## Two-sided bounds on the Fröhlich polaron energy at all couplings

### 1. Premises and conventions

One electron of isotropic band mass $m$ couples linearly to longitudinal optical phonons of a single frequency $\omega$ in an infinite continuum. Energies are in units of $\hbar\omega$ and lengths in units of $\sqrt{\hbar/2m\omega}$. With $p=-i\nabla$ and $[a(k),a^\dagger(k')]=\delta(k-k')$,

$$H=p^2+N+W,\qquad N=\int d^3k\,a^\dagger a,\qquad W=\int d^3k\,v(k)\left[a(k)e^{ik\cdot x}+\text{h.c.}\right],\qquad v(k)^2=\frac{\alpha}{2\pi^2k^2}.$$

Constant phases of the coupling are absorbed in $a(k)$, so $v>0$. In SI units

$$\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)\sqrt{\frac{m}{2\hbar\omega}} .$$

For radial functions $g$,

$$\int d^3k\,v^2g(k)=\frac{2\alpha}{\pi}\int_0^\infty g(k)\,dk. \tag{1}$$

$W_\Lambda$ and $H_\Lambda=p^2+N+W_\Lambda$ contain the coupling to $k<\Lambda$, while $N$ keeps all modes. $E_\Lambda$ is the lowest point of the spectrum of $H_\Lambda$. The claim, for every $\alpha>0$, is

$$-\alpha-\frac{\alpha^2}{3}\;\le\;E(\alpha)\;\le\;\min(-\alpha,\,-\gamma\alpha^2),$$

with $\gamma$ computed in Section 5, and $E$ concave in $\alpha$.

### 2. The commutator identity and removal of the cutoff

The operators $b(k)=a(k)e^{ik\cdot x}$ commute with $x$, satisfy $[b(k),b^\dagger(k')]=\delta(k-k')$ and $N=\int b^\dagger b$, and obey $[p_j,b(k)]=k_jb(k)$. For a spherically symmetric region of $k$ and $\lambda\ge0$ put

$$Z_j=\int d^3k\,\frac{v\,k_j}{k^2+\lambda^2}\,b(k),\qquad B_j=Z_j-Z_j^\dagger=-B_j^\dagger .$$

Since $[p_j,Z_j]^\dagger=-[p_j,Z_j^\dagger]$,

$$\int d^3k\,\frac{v\,k^2}{k^2+\lambda^2}(b+b^\dagger)=\sum_j[p_j,B_j]. \tag{2}$$

By isotropy $[Z_i,Z_j^\dagger]=c\,\delta_{ij}$ with $c=\frac13\int v^2k^2/(k^2+\lambda^2)^2$. Thus $e_j=Z_j/\sqrt c$ are three independent canonical modes at fixed $x$, and $\sum_jZ_j^\dagger Z_j\le cN$.

Take $\lambda=0$ and the shell $\Lambda<k<\Lambda'$. Then (1) gives $c\le2\alpha/(3\pi\Lambda)$. Expanding the non-negative operators $(\sqrt\delta\,p_j\pm B_j/\sqrt\delta)^\dagger(\sqrt\delta\,p_j\pm B_j/\sqrt\delta)$ gives

$$\pm(W_{\Lambda'}-W_\Lambda)\le\delta p^2+\frac1\delta\sum_jB_j^\dagger B_j .$$

Moreover $B_j^\dagger B_j\le2(Z_j^\dagger Z_j+Z_jZ_j^\dagger)=4Z_j^\dagger Z_j+2c$. With $\delta=\sqrt c$,

$$\pm(W_{\Lambda'}-W_\Lambda)\le\sqrt c\,(p^2+4N+6)\to0\quad(\Lambda\to\infty).$$

Hence $W_\Lambda$ converges as a quadratic form on the form domain of $p^2+N$. Completing squares gives $\pm W_\Lambda\le\delta N+2\alpha\Lambda/(\pi\delta)$ for any $\delta>0$. The limit $W$ therefore has relative form bound zero with respect to $p^2+N$, and the KLMN theorem defines $H$ as a self-adjoint operator bounded below. Let $E$ be the lowest point of its spectrum.

Convergence of expectation values gives $\limsup E_\Lambda\le E$. Conversely, near-minimisers of $H_\Lambda$ can be taken with all modes $k>\Lambda$ in their vacuum. There $H$ and $H_\Lambda$ have equal expectation values, so $E\le E_\Lambda$. Together,

$$E=\lim_{\Lambda\to\infty}E_\Lambda=\inf_\Lambda E_\Lambda. \tag{3}$$

### 3. Lower bound

Let the region be $k<\Lambda$ and $\lambda>0$. Split

$$v=g+\frac{v\,k^2}{k^2+\lambda^2},\qquad g=\frac{v\lambda^2}{k^2+\lambda^2}.$$

The second part, which dominates for $k>\lambda$, is rewritten by (2). Because $B_j^\dagger=-B_j$,

$$p^2+\sum_j[p_j,B_j]=\sum_j(p_j+B_j)^\dagger(p_j+B_j)+\sum_jB_j^2\ge\sum_jB_j^2 .$$

Therefore

$$H_\Lambda\ge N+\int g\,(b+b^\dagger)+\sum_jB_j^2 .$$

The right side contains no $p$ and is quadratic in the $b$'s at fixed $x$. The mode $e_0=d^{-1/2}\int g\,b$, with $d=\int g^2$, is independent of $e_1,e_2,e_3$, because $g$ is even and $v k_j/(k^2+\lambda^2)$ is odd in $k$. Also $N\ge\sum_{i=0}^3e_i^\dagger e_i$.

For $e_0$, completing the square gives

$$e_0^\dagger e_0+\sqrt d\,(e_0+e_0^\dagger)\ge-d .$$

For each $j=1,2,3$ set $q=(e_j+e_j^\dagger)/\sqrt2$ and $\pi_j=(e_j-e_j^\dagger)/(i\sqrt2)$. Then $B_j^2=-2c\,\pi_j^2$, and if $4c<1$ an oscillator remains:

$$e_j^\dagger e_j+B_j^2=\tfrac12\left[(1-4c)\pi_j^2+q^2-1\right]\ge-\tfrac12\left(1-\sqrt{1-4c}\right).$$

Extending the integrals to all $k$ can only raise $c$ and $d$, so (1) yields

$$c\le\frac{\alpha}{6\lambda},\qquad d\le\frac{\alpha\lambda}{2}.$$

Consequently, for $\lambda>2\alpha/3$,

$$E_\Lambda\ge-\frac{\alpha\lambda}2-\frac32\left(1-\sqrt{1-\frac{2\alpha}{3\lambda}}\right). \tag{4}$$

Choose $\lambda=1+u$ with $u=2\alpha/3$. The first term is $-\alpha/2-\alpha^2/3$, and the square root is $(1+u)^{-1/2}$. The function $1-(1+u)^{-1/2}$ vanishes at $u=0$ and has slope at most $\frac12$, so it is at most $u/2$. The second term is thus at least $-3u/4=-\alpha/2$, and

$$E_\Lambda\ge-\alpha-\frac{\alpha^2}3 .$$

This holds for every $\Lambda$, and by (3) for $E$.

### 4. First upper bound: Jensen's inequality

Let $\varphi\ge0$ be a normalised electron function and $|0\rangle$ the phonon vacuum. For a given path $x_t$ the phonons are linearly driven, and Wick's theorem gives the vacuum expectation of the time-ordered exponential. The Feynman–Kac formula then reads

$$\langle\varphi\otimes0|e^{-\beta H_\Lambda}|\varphi\otimes0\rangle=\int d\mu_\varphi\,e^{\alpha S}, \tag{5}$$

$$\alpha S=\int_0^\beta dt\int_0^tds\int_{k<\Lambda}d^3k\,v^2e^{-(t-s)}\cos k\cdot(x_t-x_s),$$

where $\mu_\varphi$ is the free path measure generated by $p^2$, weighted with $\varphi(x_0)\varphi(x_\beta)$. The left side is at most $e^{-\beta E_\Lambda}$. Jensen's inequality bounds the right side below by $M\exp(\alpha\langle S\rangle)$, where $M=\langle\varphi|e^{-\beta p^2}|\varphi\rangle$ is the total mass of $\mu_\varphi$ and $\langle\cdot\rangle$ the average over $\mu_\varphi/M$.

Spread $\varphi$ out at fixed $\beta$ so that its momentum distribution contracts to zero. Then $M\to1$. Since $e^{ik\cdot x}f(p)e^{-ik\cdot x}=f(p-k)$, also $\langle\cos k\cdot(x_t-x_s)\rangle\to e^{-k^2(t-s)}$. With $A=1+k^2$,

$$-E_\Lambda\ge\int_{k<\Lambda}d^3k\,v^2\left[\frac1A-\frac{1-e^{-A\beta}}{A^2\beta}\right].$$

Letting $\beta\to\infty$ and then $\Lambda\to\infty$,

$$E\le-\frac{2\alpha}\pi\int_0^\infty\frac{dk}{1+k^2}=-\alpha .$$

### 5. Second upper bound: product ansatz

Take a real normalised $\varphi(x)$ times a coherent phonon state with $a(k)\to z(k)$, and let $\hat\rho(k)=\int\varphi^2e^{ik\cdot x}d^3x$. The energy is

$$\int|\nabla\varphi|^2d^3x+\int d^3k\left[|z|^2+v(z\hat\rho+z^*\hat\rho^*)\right],$$

which is smallest at $z=-v\hat\rho^*$. Using $\int d^3k\,e^{ik\cdot r}/(2\pi^2k^2)=1/r$,

$$E\le T-\alpha D,\qquad T=\int|\nabla\varphi|^2d^3x,\qquad D=\iint\frac{\varphi(x)^2\varphi(y)^2}{|x-y|}d^3x\,d^3y .$$

Replacing $\varphi(x)$ by $s^{3/2}\varphi(sx)$ gives $s^2T-\alpha sD$, with minimum at $s=\alpha D/2T$:

$$E\le-\gamma\alpha^2,\qquad\gamma=\frac{D^2}{4T}.$$

For $\varphi\propto f(r)=\left(1+r+\frac9{20}r^2\right)e^{-r}$ let $Q(r)=\int_0^rs^2f(s)^2ds$. Shell by shell,

$$T=\frac{\int_0^\infty r^2f'^2dr}{Q(\infty)},\qquad D=\frac{2}{Q(\infty)^2}\int_0^\infty r f^2Q\,dr .$$

The integrals give $T=$ 0.2505, $D=$ 0.3297 and $\gamma=$ 0.1085. The bound $-\gamma\alpha^2$ lies below $-\alpha$ when $\alpha>1/\gamma=$ 9.22.

The coupling constant $\alpha$ is varied in the figure, which shows both upper bounds, with $\gamma$ fixed at the value just computed, and the lower bound of Section 3. The ground-state energy lies between the lower bound and the lower of the two upper curves, which cross at $\alpha=1/\gamma$.

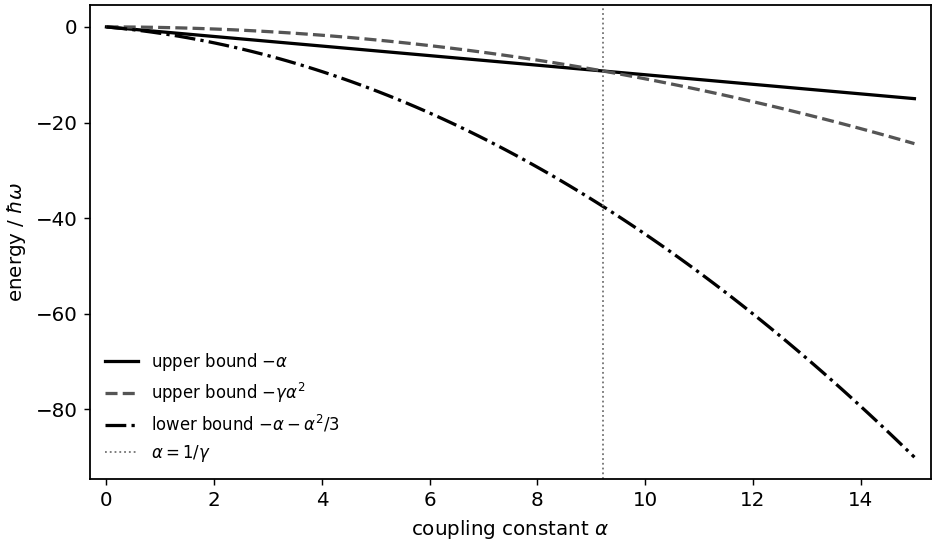

### 6. Concavity

In (5) the function $S$ and the measure do not depend on $\alpha$. By Hölder's inequality the logarithm of (5) is convex in $\alpha$. Hence

$$\epsilon_\varphi(\alpha)=-\lim_{\beta\to\infty}\frac1\beta\log\langle\varphi\otimes0|e^{-\beta H_\Lambda}|\varphi\otimes0\rangle$$

is concave. By the spectral theorem it is the lowest energy present in $\varphi\otimes0$.

To reach $E_\Lambda$, consider $\varphi\otimes h$ with arbitrary $\varphi$ and a coherent state of square-integrable amplitude $h$. Its Feynman–Kac formula has two extra boundary terms in the exponent, each of modulus at most $\int_{k<\Lambda}v|h|\,d^3k$. Its matrix element is therefore at most a $\beta$-independent constant times that of $|\varphi|\otimes0$, so it contains no energy below $\epsilon_{|\varphi|}$. The vectors $\varphi\otimes h$ span a dense set, hence $E_\Lambda=\inf_{\varphi\ge0}\epsilon_\varphi$. An infimum of concave functions is concave, so $E_\Lambda$ is concave, and by (3) so is $E$.

Together with $E(0)=0$ and the bounds on $E$, comparing the slope with the chords on $[0,\alpha]$ and $[\alpha,2\alpha]$ gives, wherever $E'$ exists,

$$-1-\frac{4\alpha}3\le E'(\alpha)\le-1 .$$

### 7. Illustration: an electron in AgCl

The compiled dielectric constants of AgCl are $\varepsilon_s=$ 11.15 and $\varepsilon_\infty=$ 4 at 300 K (Rakita 2019), and the longitudinal optical wavenumber is 197 cm⁻¹ (Harker). The latter gives $\hbar\omega=$ 24.4 meV. The model electron has an assumed isotropic band mass of 0.3 free-electron masses. Then $\alpha=$ 2.07, which is below $1/\gamma$, so $-\alpha$ is the stronger upper bound.

| Bound | in units of $\hbar\omega$ | in meV |
|---|---|---|
| upper, $-\alpha$ | −2.07 | −50.6 |
| lower, $-\alpha-\alpha^2/3$ | −3.50 | −85.6 |

Measured from the energy of the uncoupled electron at rest with no phonons, the ground-state energy of this model lies between −85.6 meV and −50.6 meV.